## Problem

Identical SRAM devices run at two sites, site 1 at 200 m and site 2 at 3800 m. The mean upset rate per device at site $i$ is modelled as

$$R_i=A+g_iN ,$$

where $A$ is the alpha-particle rate, equal at both sites, and $N$ is the neutron rate at a reference flux. The factor $g_i$ is the neutron flux at site $i$ divided by that reference flux. Its assumed values, taken as free of error, are $g_1=$ 1.2 and $g_2=$ 12.

Rates are in upsets per device-kilohour (kh⁻¹) and exposures $T_i$ in device-kilohours (kh), with 1 kh = 1000 h. The planning values of the mean rates are $R_1=$ 0.08 kh⁻¹ and $R_2=$ 0.44 kh⁻¹. The total exposure is $T=T_1+T_2=$ 2000 kh. Upset counts are independent and Poisson distributed.

Find (a) $N$ and $A$ at the planning rates, (b) the split of $T$ that minimises the variance of the estimate of $A$, and (c) the resulting standard deviation.

## Solution

**(a) Separate the rates.** *Predict: which quantity drops out when you subtract the two rate equations?*

The alpha rate does, so

$$N=\frac{R_2-R_1}{g_2-g_1},\qquad A=R_1-g_1N=\frac{g_2R_1-g_1R_2}{g_2-g_1}.$$

With the data:

- $N$ = (0.44 − 0.08) kh⁻¹ / (12 − 1.2) = 0.0333 kh⁻¹
- $A$ = 0.08 kh⁻¹ − 1.2 × 0.0333 kh⁻¹ = 0.0400 kh⁻¹

**(b) Split the exposure.** The measured rate is $\hat R_i=n_i/T_i$, where the count $n_i$ has mean and variance $R_iT_i$. Hence $\operatorname{Var}\hat R_i=R_iT_i/T_i^2=R_i/T_i$.

*Predict: which measured rate carries the larger weight in the estimate $\hat A$?*

In the formula for $A$, $R_1$ is multiplied by $g_2$ and $R_2$ by $g_1$. Since $g_2>g_1$, the low site has the larger weight. Independence of the counts gives

$$\operatorname{Var}\hat A=\frac{1}{(g_2-g_1)^2}\left(\frac{a^2}{T_1}+\frac{b^2}{T_2}\right),\qquad a=g_2\sqrt{R_1},\quad b=g_1\sqrt{R_2}.$$

*Pause: can you find the minimum without calculus?* Multiply the bracket by $T_1+T_2$ and complete the square:

$$\left(\frac{a^2}{T_1}+\frac{b^2}{T_2}\right)(T_1+T_2)=(a+b)^2+\frac{(aT_2-bT_1)^2}{T_1T_2}.$$

At fixed $T$, the right side is least when its last term vanishes, which requires $aT_2=bT_1$:

$$\boxed{\frac{T_1}{T_2}=\frac{g_2}{g_1}\sqrt{\frac{R_1}{R_2}}}$$

The units of the rates cancel, and the ratio is 4.26. Therefore

- $T_1=Ta/(a+b)$ = 1620 kh at 200 m
- $T_2=Tb/(a+b)$ = 380 kh at 3800 m

**(c) Find the uncertainty.** *Predict: what remains of the variance once the squared difference is zero?*

The term $(a+b)^2$ remains, so

$$\sigma_A=\frac{g_2\sqrt{R_1}+g_1\sqrt{R_2}}{(g_2-g_1)\sqrt{T}}.$$

The unit is $\sqrt{\text{kh}^{-1}}/\sqrt{\text{kh}}=\text{kh}^{-1}$, and the value is $\sigma_A$ = 0.00868 kh⁻¹, or 21.7 % of $A$.

**Check.** An equal split, $T_1=T_2=T/2$, gives 0.0102 kh⁻¹ from the same variance formula. This is larger than the optimum, as the completed square requires.

The share $T_1/T$ of the exposure at site 1 is varied in the figure, which shows the standard deviation of $\hat A$ for $T=$ 2000 kh, with the planning rates $R_1=$ 0.08 kh⁻¹ and $R_2=$ 0.44 kh⁻¹ and the factors $g_1=$ 1.2 and $g_2=$ 12 held fixed. The curve has its minimum at $T_1/T=$ 0.810 and rises on both sides, most steeply when almost no exposure is left for site 2.

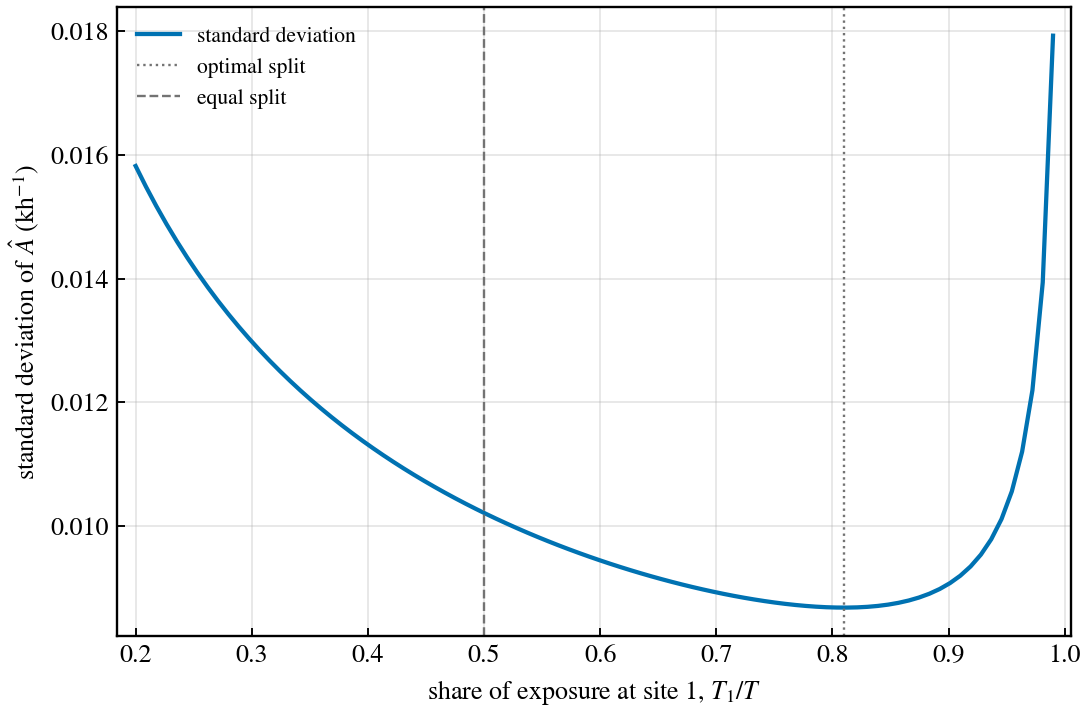

